**What "closed" means.** Levels 1 and 2 have degeneracies $g_1,g_2$ and densities with a constant sum $N=n_1+n_2$. We take the sublevels of each level to be equally populated, the optical coherence to follow the populations without delay, and the gas to be optically thin and uniformly lit. A laser lifts each lower-state atom at the rate $W$. By Einstein's relation it returns each upper-state atom at the rate $rW$, with $r=g_1/g_2$. Radiative decay $A$ and quenching $Q$ add a loss $G=A+Q$, all of it into level 1. With $b=1+r$,

$$\frac{dn_2}{dt}=Wn_1-(rW+G)n_2=WN-(bW+G)n_2 ,$$

and the steady state is

$$\frac{n_2}{N}=\frac{W}{bW+G}.$$

The fluorescence is $An_2$ photons per unit volume and time. The pumping profile is $W=W_0/(1+\delta^2/\gamma^2)$, where the detuning $\delta$ and the half width at half maximum $\gamma$ are ordinary frequencies. The width $\gamma$ includes the Lorentzian widths of atom and laser and is taken as independent of intensity.

**Counting the parameters.** Add an exposure time $t$ and a Doppler width $\nu_D$. The six quantities $W_0,G,1/t,\delta,\gamma,\nu_D$ share one dimension and form five independent ratios. At fixed $W_0$ the ratio $\gamma/G$ drops out, since $\gamma$ enters as the scale of detunings. Four groups remain:

$$S_0=\frac{bW_0}{G},\qquad x=\frac{\delta}{\gamma},\qquad \tau=Gt,\qquad a=\frac{\gamma}{\nu_D}.$$

With $f=bn_2/N$ and $S=S_0/(1+x^2)$, an atom at rest obeys

$$\frac{df}{d\tau}=S-(1+S)f .$$

The degeneracies have been absorbed. They set the ceiling $n_2/N=1/b$, approached as $f\to1$. This is $1-r+\dots$ for small $r$ and $r^{-1}(1-r^{-1}+\dots)$ for large $r$, with the crossover at $r=1$.

**From $S_0$ to an intensity.** At wavelength $\lambda$, Einstein's relations fix the frequency integral of the absorption cross section at $(g_2/g_1)\lambda^2A/8\pi$. A Lorentzian of peak $\sigma_0$ has the area $\pi\gamma\sigma_0$, so $\sigma_0=(g_2/g_1)\lambda^2A/(8\pi^2\gamma)$. An intensity $I$ gives $W_0=\sigma_0I\lambda/hc$, and therefore

$$S_0=\frac{I}{I_s},\qquad I_s=\frac{8\pi^2hc\,\gamma}{(1+g_2/g_1)\lambda^3}\,\frac{G}{A}.$$

**Why the line widens.** In the steady state

$$f=\frac{S}{1+S}=\frac{S_0}{1+S_0+x^2}.$$

The centre is capped below 1, while the wings, $x^2\gg1+S_0$, keep growing as $S_0/x^2$. Half the peak is reached at $x^2=1+S_0$, so the full width is $2\gamma\sqrt{1+S_0}$. Binomial expansion on either side of the crossover $S_0=1$ gives:

| Quantity | Closed form | $S_0\ll1$ | $S_0\gg1$ |
|---|---|---|---|
| Peak | $S_0/(1+S_0)$ | $S_0(1-S_0)$ | $1-1/S_0$ |
| Full width over $2\gamma$ | $\sqrt{1+S_0}$ | $1+S_0/2$ | $\sqrt{S_0}\,[1+1/(2S_0)]$ |
| Area $\int f\,d\delta$ over $\pi\gamma$ | $S_0/\sqrt{1+S_0}$ | $S_0(1-S_0/2)$ | $\sqrt{S_0}\,[1-1/(2S_0)]$ |

The peak saturates, but the area grows without bound. At fixed $W$ the sensitivity to quenching is $\partial\ln n_2/\partial\ln G=-1/(1+S)$, which goes from $-1+S$ in weak light to $-1/S$ in strong light.

**The square root needs time.** Switch the light on at $t=0$, with $f=0$. Then

$$f=\frac{S}{1+S}\left[1-e^{-(1+S)\tau}\right].$$

The crossover lies at $(1+S)\tau=1$. Well before it, $f\simeq S\tau[1-(1+S)\tau/2]$. After it, the relative shortfall from the steady state dies away as $e^{-(1+S)\tau}$.

For a short pulse, expand in $\tau$ at fixed $p=S\tau=bWt$:

$$f\simeq1-e^{-p}-\tau\left[\frac{1-e^{-p}}{p}-e^{-p}\right].$$

The leading term is free of $G$. It saturates with the fluence $It$, on the scale $I_s/G$. With $p=p_0/(1+x^2)$, this term falls to half its peak at

$$x^2=\frac{p_0}{\ln[2/(1+e^{-p_0})]}-1 .$$

The population at the end of the pulse thus has the half width $x\simeq1+p_0/4$ for small $p_0$ and $x\simeq\sqrt{p_0/\ln2-1}$ for large $p_0$.

**Moving atoms.** Return to the steady state. Let atoms of mass $M$ have a Maxwellian distribution at temperature $T$, and let each keep its velocity while it is pumped. Put $u=\sqrt{2k_BT/M}$ and $\nu_D=u/\lambda$. A velocity $zu$ along the beam shifts the detuning to $\delta-z\nu_D$ and has the weight $e^{-z^2}/\sqrt\pi$. With $X=\delta/\nu_D$ and $y=a\sqrt{1+S_0}$, the average of $f$ is

$$\bar f=\frac{\sqrt\pi\,aS_0}{\sqrt{1+S_0}}\,V(X,y),$$

$$V=\frac{y}{\pi}\int_{-\infty}^{\infty}\frac{e^{-z^2}\,dz}{y^2+(X-z)^2}=\frac{1}{\sqrt\pi}\int_0^\infty e^{-k^2/4-yk}\cos kX\,dk .$$

The second form follows from the convolution theorem, and completing the square gives $V(0,y)=e^{y^2}\operatorname{erfc}y$. The line shape depends on power through the single variable $y$.

**Saturation now has two crossovers.** For small $y$, expanding $e^{-yk}$ gives

$$V\simeq e^{-X^2}-yJ(X),\qquad J(X)=\frac{1}{\sqrt\pi}\int_0^\infty k\,e^{-k^2/4}\cos kX\,dk ,$$

with $J(0)=2/\sqrt\pi$. For large $y$, expanding $e^{-k^2/4}$ gives

$$V\simeq\frac{1}{\sqrt\pi}\left(1+\frac14\frac{\partial^2}{\partial X^2}\right)\frac{y}{y^2+X^2}.$$

For $a\ll1$ the signal at line centre therefore passes through three regimes:

| Range | $\bar f(0)$ with leading corrections |
|---|---|
| $S_0\ll1$ | $\sqrt\pi\,aS_0\,[1-S_0/2-2a/\sqrt\pi]$ |
| $1\ll S_0\ll a^{-2}$ | $\sqrt{\pi S_0}\,a\,[1-1/(2S_0)-2a\sqrt{S_0/\pi}]$ |
| $S_0\gg a^{-2}$ | $1-1/S_0-1/(2a^2S_0)$ |

At $S_0=1$ the resonant atoms saturate. At $y=1$, or $S_0=a^{-2}-1$, the broadened half width reaches $\nu_D$. Between the two, the signal grows because a widening range of velocities is pumped. For $a\gg1$, $y$ is large at every power, and $\bar f(0)$ is the peak for atoms at rest times $1-1/(2y^2)$.

For a given transition, $a\propto\gamma/\sqrt T$ and $S_0\propto I/(\gamma G)$. The leading term of the first regime scales as $I/(G\sqrt T)$, independent of $\gamma$. That of the second scales as $\sqrt{\gamma I/(GT)}$, so at fixed $\gamma$ the signal still depends on quenching although $S_0\gg1$. The first crossover intensity, $I_s$, scales as $\gamma G$. The second, $I_s/a^2$ for $a\ll1$, scales as $GT/\gamma$.

**Power broadening read as temperature.** Let $X_h$ be the half width of $V$, and $X_0=\sqrt{\ln2}$ its value at $y=0$. For small $y$, linearising $V(X_h,y)=V(0,y)/2$ about $X_0$ gives

$$X_h\simeq X_0+\kappa y,\qquad \kappa=\frac{J(0)/2-J(X_0)}{X_0},$$

and quadrature yields $\kappa$ = 0.533. For large $y$, linearising about $X=y$ gives $-(X_h-y)/(2y^2)+1/(8y^3)=-1/(4y^3)$, so

$$X_h\simeq y+\frac{3}{4y}.$$

A Gaussian of the same width has the apparent temperature $T_{\rm app}=TX_h^2/\ln2$. For small $y$ this is $T(1+2\kappa y/X_0)$. As $S_0\to0$, $y$ tends to $a$, so an excess due to $\gamma$ survives extrapolation to zero power.

**Numbers for titanium in a sputter source.** Take a model titanium atom of mass 47.867 amu with a closed transition. Its assumed parameters are $\lambda$ = 400 nm, $g_1$ = 5, $g_2$ = 7, $A$ = 5 × 10⁷ s⁻¹, $Q$ = 10⁶ s⁻¹ and $\gamma$ = 100 MHz. The sputtered atoms are assumed to be thermalised at $T$ = 600 K. All results below belong to this model.

The ceiling is $n_2/N$ = 0.583, and $I_s$ = 1.04 W/cm². For resonant atoms at rest, pulses long compared with the coherence time $1/(2\pi\gamma)$ = 1.59 ns but short compared with $1/G$ = 19.6 ns saturate on the fluence scale 2.04 × 10⁻⁸ J/cm². An atom that crosses an assumed beam diameter of 1 mm at $u$ = 457 m/s accumulates $\tau$ = 112, which lies in the long-time regime.

The Doppler scale is $\nu_D$ = 1.14 GHz, so $a$ = 0.0876, and the pure Gaussian has a full width of 1.90 GHz. The steady-state values follow, with $X_h$ solved from the integral for $V$.

| $S_0$ | $I$ (W/cm²) | $f(0)$, at rest | Full width at rest (GHz) | $\bar f(0)$ | Full width $2X_h\nu_D$ (GHz) | $T_{\rm app}$ (K) |
|---|---|---|---|---|---|---|
| 0.1 | 0.104 | 0.0909 | 0.210 | 0.0134 | 2.01 | 674 |
| 1 | 1.04 | 0.500 | 0.283 | 0.0960 | 2.06 | 702 |
| 10 | 10.4 | 0.909 | 0.663 | 0.347 | 2.28 | 863 |
| 100 | 104 | 0.990 | 2.01 | 0.715 | 3.19 | 1690 |
| 1000 | 1040 | 0.999 | 6.33 | 0.944 | 6.89 | 7880 |

Atoms at rest reach half the ceiling at $S_0=1$, whereas the moving vapour needs $S_0$ = 26.5. The second crossover lies at $S_0$ = 129, or 135 W/cm². At $S_0$ = 10 the vapour is still below half its ceiling, yet its line width already overstates the temperature by 44 percent.

The line-centre population, as a fraction of its ceiling, is plotted against $S_0$ for atoms at rest and for the vapour at $T$ = 600 K, where $a$ = 0.0876. Both grow linearly in weak light, but the atoms at rest level off beyond $S_0=1$, while the vapour keeps rising and approaches the ceiling only beyond the second crossover, $y=1$. The two crossovers are too close here for a pure square-root range to develop, and $\bar f(0)$ stays below the leading term $a\sqrt{\pi S_0}$ throughout.

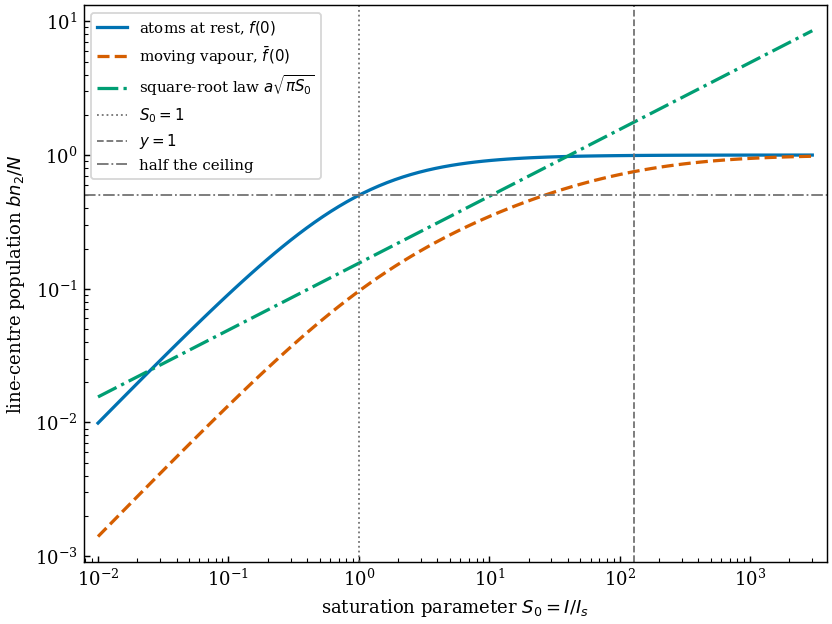

